ETCHANT AND INHIBITOR ON SHARED SITES: LIMITS AND SCALING

Model
Cl (etchant, E) and N (inhibitor, I) share sites on InP in Cl₂/N₂, one atom per site.
Γ: ion flux. aE, aI: atom fluxes taken up by a fully bare surface.
YE: solid atoms (In and P counted together) removed per ion at θE = 1.
YI: inhibitor atoms removed per ion at θI = 1.
ν: etchant atoms leaving per solid atom.
Premises: steady state; constant yields; adsorbates leave by ion impact alone; bare sites lose no solid.

Balances, with θ0 = 1 − θE − θI:
aE θ0 = ν YE Γ θE
aI θ0 = YI Γ θI

Define x = aE/(ν YE Γ) and y = aI/(YI Γ). Then θE = xθ0, θI = yθ0, so θ0 = 1/(1 + x + y). The removed solid flux J = YE Γ θE is

J = (aE/ν)/(1 + x + y)

Dimensional analysis
J, aE, aI and Γ are all fluxes (length⁻² time⁻¹); YE, YI and ν are pure numbers. Hence J/Γ depends on aE/Γ, aI/Γ, YE, YI and ν. The balances reduce these five to two:

J/(YE Γ) = x/(1 + x + y)

Scaling all three fluxes by λ scales J by λ.

Regimes
Vary one parameter z, holding the others fixed and positive (ν treated as continuous). The denominator splits into two groups:
- z = aE, YE, ν: x against 1 + y
- z = aI, YI: y against 1 + x
- z = Γ: 1 against x + y

The ratio of the groups, taken so that it grows with z, is u = z/z*. Factoring out either group gives

J = S/(1 + u) = B/(1 + 1/u)

S is the leading law at small z, B at large z. Expanding:

u ≪ 1: J = S(1 − u + …)
u ≫ 1: J = B(1 − 1/u + …)

z | S (small z) | B (large z) | crossover z*
aE | aE/[ν(1+y)] | YE Γ | ν YE Γ(1+y)
aI | aE/[ν(1+x)] | aE YI Γ/(ν aI) | YI Γ(1+x)
Γ | aE Γ/(ν Γ*) | aE/ν | aE/(ν YE) + aI/YI
YE | YE Γ | aE/[ν(1+y)] | aE/[ν Γ(1+y)]
YI | aE YI Γ/(ν aI) | aE/[ν(1+x)] | aI/[Γ(1+x)]
ν | YE Γ | aE/[ν(1+y)] | aE/[YE Γ(1+y)]

At z = z* the two laws meet, S = B, and J is half their common value.
Since (1 − u)(1 + u) = 1 − u², the corrected small-z law lies below J by the fraction u²; the corrected large-z law, by 1/u².

Numbers: model InP surface
All inputs are assumed. Fluxes in cm⁻² s⁻¹: Γ = 10¹⁶, aE = 9 × 10¹⁶, aI = 4 × 10¹⁵. Yields: YE = 1.5, YI = 0.5. ν = 3, as for removal as InCl₃ and PCl₃. Solid atom density: 4 × 10²² cm⁻³.

x = 2, y = 0.800
J = 7.89 × 10¹⁵ cm⁻² s⁻¹
Depth rate = J/density = 1.97 nm/s; with aI = 0, 2.50 nm/s.

z | z* | u = z/z*
aE | 8.10 × 10¹⁶ cm⁻² s⁻¹ | 1.11
aI | 1.50 × 10¹⁶ cm⁻² s⁻¹ | 0.267
Γ | 2.80 × 10¹⁶ cm⁻² s⁻¹ | 0.357
YE | 1.67 | 0.900
YI | 0.133 | 3.75
ν | 3.33 | 0.900

The model point lies above crossover in aE and YI, below it in aI, Γ, YE and ν. For aI, the corrected small-z law gives 7.33 × 10¹⁵ cm⁻² s⁻¹, which is 7.11 % below J.

Γ is varied in the plot of J and its two leading laws, with aE = 9 × 10¹⁶ cm⁻² s⁻¹, aI = 4 × 10¹⁵ cm⁻² s⁻¹, YE = 1.5, YI = 0.5 and ν = 3 held fixed. J rises along S at small Γ and levels off towards B = aE/ν at large Γ. The two laws meet at Γ* = 2.80 × 10¹⁶ cm⁻² s⁻¹, where J is half their common value.

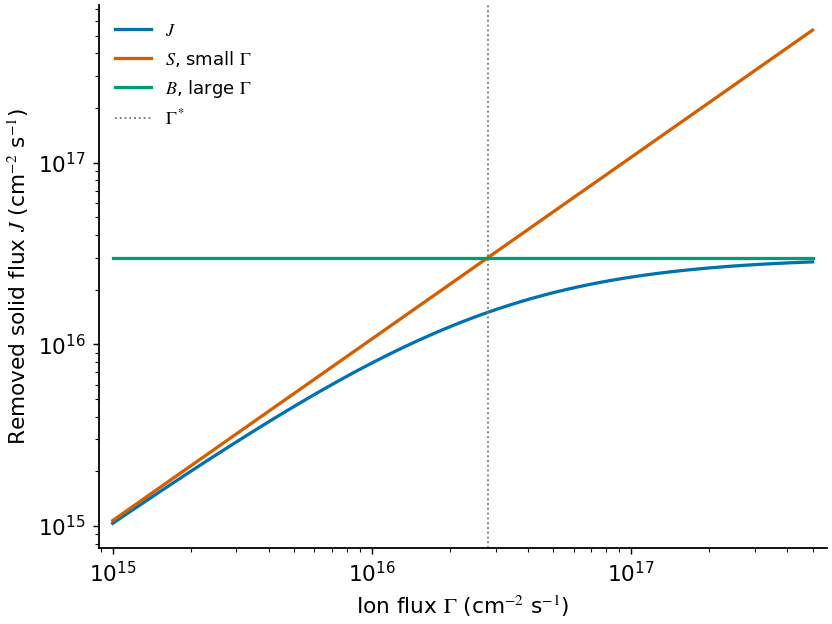

